# Prediction: half the light, a better measurement

A silicon photomultiplier measures a short light pulse by counting which of its $N$ cells fire. A cell that has fired cannot report a second photon. Suppose a grey filter that passes half the photons is placed in front of the middle sensor, the one drawn in yellow. Its efficiency $\eta$, the chance that a photon arriving at a ready cell fires it, drops from 0.40 to 0.20 if we still count the photons before the filter. Nothing else changes. Where will the yellow curve go?

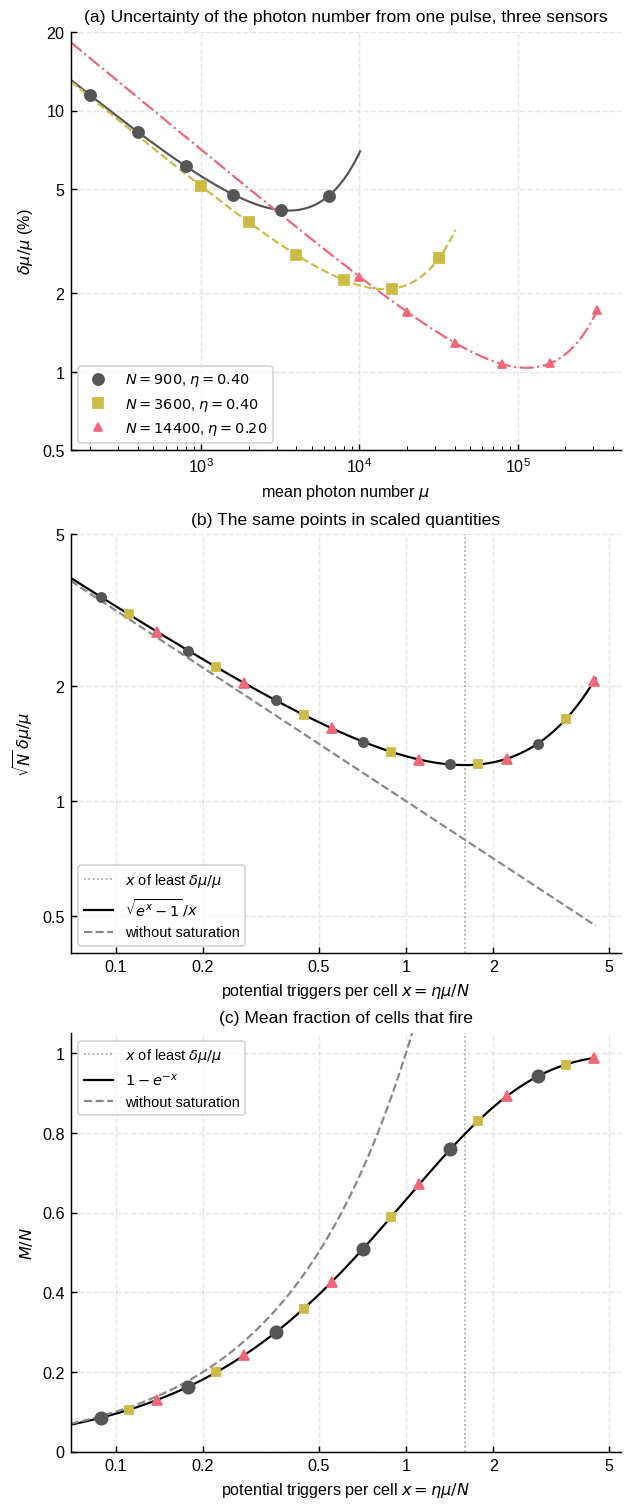

The curves come from a statistical model, not from measurements: identical cells, uniform illumination, pulses with Poisson photon statistics, and no crosstalk between cells. Panel (a) shows the uncertainty $\delta\mu/\mu$ with which one pulse fixes the mean photon number $\mu$.

## The curve slides but does not sink or rise

Panel (b) settles the shape. All three sensors fall on one black curve once the light is expressed as $x=\eta\mu/N$, the mean number of potential triggers per cell, meaning photons that would fire a cell if it were ready. The vertical scale contains $N$ but not $\eta$. Halving $\eta$ therefore leaves the depth of the yellow minimum alone and moves the whole curve in panel (a) to the right by a factor of two.

The yellow squares in panel (a) are also spaced by factors of two in $\mu$. **Predicted: at each photon number, the new square takes the height of the old square one place to its left.** This gives three visible changes.

- **The minimum** stays near 2.1 % but moves from about $1.4\times10^4$ to about $2.9\times10^4$ photons.
- **The weak-light end** leaves the dark grey curve and joins the salmon one. With few photons, only the number of potential triggers $\eta\mu$ matters, and yellow and salmon would now share the same $\eta$.
- **The crossing of yellow and salmon**, now just above $10^4$ photons, disappears. At equal efficiency, the sensor with more cells wastes fewer triggers at every light level, so salmon stays below yellow throughout.

In panels (b) and (c) the black curves do not move. The yellow squares slide left along them, and the first leaves the plotted range.

## Where losing photons helps

Now compare the old and new yellow curves. At $\mu=16\,000$ the filter does slight harm: the new square sits at the height of the old one at 8000, about 2.2 % instead of 2.1 %. At $\mu=32\,000$ it helps: about 2.1 % instead of 2.7 %. Somewhere between, the two curves must cross.

The black curve in panel (b) gives the place. With $x$ the value before the filter is added, equal uncertainty requires

$$\frac{\sqrt{e^{x}-1}}{x}=\frac{\sqrt{e^{x/2}-1}}{x/2}.$$

Squaring gives $e^x-1=4(e^{x/2}-1)$. The left side factors into $(e^{x/2}-1)(e^{x/2}+1)$, so

$$e^{x/2}=3,\qquad x=2\ln 3\approx2.20.$$

For the yellow sensor this is $\mu=2.20\times3600/0.40\approx2.0\times10^4$ photons. The fraction of cells that fire there is $1-e^{-x}=8/9$ without the filter and $2/3$ with it. Neither fraction depends on $N$ or $\eta$, so the prediction becomes a rule for any sensor that obeys the model: **if more than eight ninths of the cells fire, a filter that halves the light improves the measurement.**

How can discarding photons add precision? Near saturation, the information sits in the cells that remain quiet. In panel (c), the last yellow square lies at a fired fraction of about 0.97, which leaves only about 103 of 3600 cells quiet. Their number scatters by about 10 from pulse to pulse, or 10 %. Since the quiet fraction is $e^{-x}$, a relative error in it becomes a relative error in $\mu$ after division by $x\approx3.56$, which gives the 2.7 % in panel (a).

With the filter, about 608 cells stay quiet and scatter by about 22, or 3.7 %. The divisor is halved to 1.78, yet the result is still better: 2.1 %. The filter removes photons, but most of them would have struck cells that had already fired.

The dotted line marks the best operating point, at about 80 % of cells fired. Between 80 % and 89 %, a half-transmitting filter overshoots this optimum so far that it does harm, although a weaker filter would still help.

## What could spoil the prediction

The test needs pulses much shorter than the cells' recovery time, so that no cell fires twice. It also needs Poisson light, which remains Poisson after random losses in the filter; other photon statistics would change the scatter and could move the crossing.

The unfiltered branch far to the right is the less secure half of the comparison. Under very intense short pulses, real sensors can deliver more charge than $N$ cells should give, and the model then no longer describes the reading. The filtered sensor, at half the $x$, stays further from that regime.